# Why a Hertzian Preston coefficient ignores particle size, and where that ends

Preston's law writes the removal rate, the film thickness lost per unit time, as $RR=k_P P V$. Here $P$ is the mean down pressure and $V$ the sliding speed. If equal spheres carry the whole load and each clears a shallow groove as deep as its Hertz indentation, then

$$RR=\sqrt2\,\frac{PV}{E^*},\qquad k_P=\frac{\sqrt2}{E^*}.$$

Neither the particle diameter $d=2R$ nor the number $n$ of loaded particles per unit area appears.

## Premises and derivation

- Each particle carries $F=P/n$ and slides at speed $V$ without rolling.
- Contacts are quasi-static, frictionless and independent of one another.
- The film is a continuum, so a depth may take any value; no atomic step height enters.
- Each particle meets a flat surface and clears the full section below it. This is a removal rule added to the elastic problem, since a purely elastic contact would spring back.

With $M_f=E_f/(1-\nu_f^2)$ for the film and $M_p$ defined likewise for the particle, $1/E^*=1/M_f+1/M_p$. Hertz's law gives the approach $\delta$ of the two bodies:

$$F=\tfrac43E^*\sqrt R\,\delta^{3/2}.$$

For $\delta\ll R$ the sphere's profile is the parabola $y^2/(2R)$. The groove has half-width $b=\sqrt{2R\delta}$ and section

$$A=2\int_0^b\left(\delta-\frac{y^2}{2R}\right)dy=\frac{4\sqrt2}{3}\sqrt R\,\delta^{3/2}=\sqrt2\,\frac{F}{E^*}.$$

The rate is $RR=nAV$, and $nF=P$ gives the stated law.

## What dimensional analysis says

The quantities $RR,V,P,E^*,R,n$ form three dimensionless groups: $RR/V$, $P/E^*$ and $nR^2$. Independent contacts restrict their relation further. One groove has $A=R^2f(q)$ with $q=F/(E^*R^2)$, hence

$$\frac{RR}{V}=nR^2\,f\!\left(\frac{P}{E^*nR^2}\right).$$

The factor $nR^2$ cancels for all loads if and only if $f$ is linear. Hertz's force and the groove section both scale as $\delta^{3/2}$, which makes $f(q)=\sqrt2\,q$.

Speed enters as a plain factor. The quasi-static premises contain no other time scale, so $V$ has no crossover.

## Small indentation: the leading shape correction

Take a rigid particle, so that $E^*=M_f$, and let $s=\delta/R$. The circular arc replaces the parabola in the groove:

$$A=2R^2\int_0^s\sqrt{2t-t^2}\,dt=\frac{4\sqrt2}{3}R^2s^{3/2}\left(1-\frac{3}{20}\,s+\dots\right).$$

The force law changes at the same order. Sneddon's solution for a rigid sphere on a linear elastic half-space, with contact radius $a=xR$, reads

$$s=x\,\mathrm{artanh}\,x,\qquad \frac{F}{M_fR^2}=(1+x^2)\,\mathrm{artanh}\,x-x.$$

Eliminating $x$ gives $F=\tfrac43M_fR^2s^{3/2}(1-s/10+\dots)$. The two corrections partly cancel:

$$RR=\sqrt2\,\frac{PV}{M_f}\left(1-\frac{s}{20}+\dots\right),\qquad s\simeq\left(\frac{3P}{4M_fnR^2}\right)^{2/3}.$$

The correction vanishes as $P\to0$. It shrinks as $n$, $d$ or $M_f$ grows. For one layer of equal spheres, hexagonal packing limits $n$ to $2/(\sqrt{3}\,d^2)$, where $s=(3\sqrt{3}\,P/2M_f)^{2/3}$.

## Large load per particle: the plastic regime

Let the film support at most a mean contact pressure $H$. The elastic contact has $a^2=R\delta$ and mean pressure

$$p_m=\frac{F}{\pi R\delta}=\frac{4M_f}{3\pi}\sqrt{\frac{\delta}{R}}.$$

In the fully plastic limit, without pile-up and with a full contact circle, $F=\pi H(2R\delta-\delta^2)$. At shallow depth $\delta=F/(2\pi RH)$, and the same removal rule yields

$$RR_{pl}=\frac{2}{3\pi^{3/2}}\,\frac{VP^{3/2}}{H^{3/2}R\sqrt n}\left(1+\frac{3}{5}\,g+\dots\right),\qquad g=\frac{P}{2\pi nR^2H}.$$

The correction follows from $s=g+g^2/2+\dots$ inserted in the arc formula. Size now matters: at fixed $n$ the leading rate falls as $1/d$. At fixed coverage $\theta=n\pi R^2$ it is again independent of size, because $n$ and $R$ enter through $nR^2$ alone.

The leading elastic and plastic rates are equal at

$$P_c=\frac{9\pi^3}{2}\,\frac{nR^2H^3}{M_f^2},\qquad \frac{RR_{pl}}{RR}=\sqrt{\frac{P}{P_c}}.$$

On the elastic branch $p_m=2H(P/P_c)^{1/3}$. That branch must therefore end no later than $p_m=H$, at $P_H=P_c/8$. Between $P_H$ and $P_c$ neither limiting law applies. The plastic law is the limit for $P\gg P_c$ with $g\ll1$.

## Particle stiffness: two removal rules part company

Let $r=M_f/M_p$ and let $RR_0=\sqrt2PV/M_f$ be the rigid-particle rate. Since $E^*=M_f/(1+r)$, clearing the full approach $\delta$ gives

$$RR=RR_0(1+r).$$

But $\delta$ includes the particle's own flattening. The film's share is $\delta/(1+r)$. If the groove has that depth and the undeformed sphere's profile, then

$$RR_f=RR_0(1+r)(1+r)^{-3/2}=\frac{RR_0}{\sqrt{1+r}}.$$

| Particle | Full approach, $RR/RR_0$ | Film's share, $RR_f/RR_0$ |
|---|---|---|
| Stiff, $r\ll1$ | $1+r$ | $1-r/2$ |
| Crossover, $r=1$ | $2$ | $1/\sqrt2$ |
| Soft, $r\gg1$ | $r(1+1/r)$ | $r^{-1/2}(1-1/(2r))$ |

Both rules keep the rate independent of size. They agree in the rigid limit but respond to particle compliance with opposite signs.

## Numbers for alumina on tungsten

Compiled room-temperature values for bulk tungsten, listed by D. N. Blaschke, are $C_{11}=$ 522.39 GPa, $C_{12}=$ 204.37 GPa and $C_{44}=$ 160.58 GPa. Treat the film as an isotropic polycrystal with Voigt-averaged moduli:

$$\kappa=\frac{C_{11}+2C_{12}}{3},\quad G=\frac{C_{11}-C_{12}+3C_{44}}{5},\quad M_f=\frac{4G(3\kappa+G)}{3\kappa+4G}.$$

This gives $M_f=$ 444 GPa. The operating point is $P=$ 20 kPa, $V=$ 1 m/s and $d=$ 100 nm. The model also uses an assumed density of loaded particles, $n=$ 10⁸ cm⁻², and an assumed film hardness, $H=$ 10 GPa.

With the alumina particle modelled as rigid:

- Preston coefficient: 3.18 × 10⁻¹² Pa⁻¹
- Removal rate: 63.6 nm/s
- Load per particle: 20 nN
- Indentation depth: 0.0284 nm
- Mean contact pressure: 4.49 GPa, below $H$
- Fractional shape correction, $s/20$: 2.84 × 10⁻⁵

If each particle clears a fixed fraction $\eta$ of its section, the rate is multiplied by $\eta$ and stays independent of size.

The next table varies one parameter at a time from this operating point.

| Parameter | Elastic side | Elastic branch ends, $P=P_H$ | Leading laws cross, $P=P_c$ |
|---|---|---|---|
| $P$ (kPa) | below | 221 | 1770 |
| $n$ (cm⁻²) | above | 9.06 × 10⁶ | 1.13 × 10⁶ |
| $d$ (nm) | above | 30.1 | 10.6 |
| $H$ (GPa) | above | 4.49 | 2.25 |
| $M_f$ (GPa) | below | 1480 | 4180 |

At the end of the elastic branch, $s=(9\pi^2/16)(H/M_f)^2$, and the fractional shape correction is 1.41 × 10⁻⁴. In this model, plasticity therefore ends the elastic law while the shape correction is still below one percent.

The elastic rate stays level as $d$ changes, whereas the leading plastic rate falls as $1/d$ and crosses it at $d=$ 10.6 nm. Both laws are plotted for rigid particles on the tungsten film, with $P=$ 20 kPa, $V=$ 1 m/s, $n=$ 10⁸ cm⁻² and $H=$ 10 GPa held fixed. Each line is continued beyond its own regime: the elastic branch ends no later than $P=P_H$, at $d=$ 30.1 nm, and between the two marked diameters neither limiting law applies.

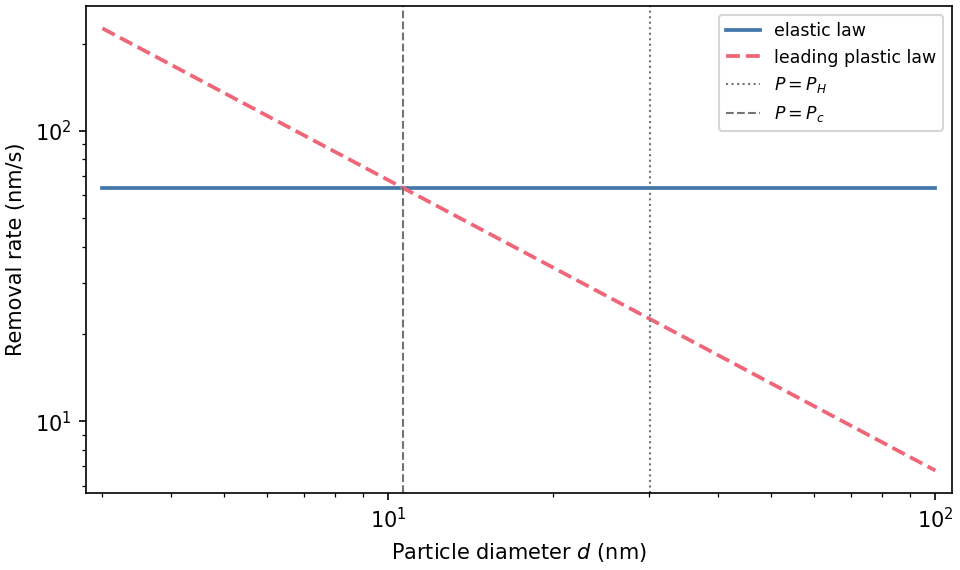

Finally, give the particle an assumed modulus $M_p=$ 400 GPa, so that $r=$ 1.11. Clearing the full approach gives 134 nm/s; clearing the film's share gives 43.8 nm/s. The choice of removal rule changes the predicted rate by the factor $(1+r)^{3/2}=$ 3.07, while a change of particle diameter within the elastic branch leaves the leading rate unchanged.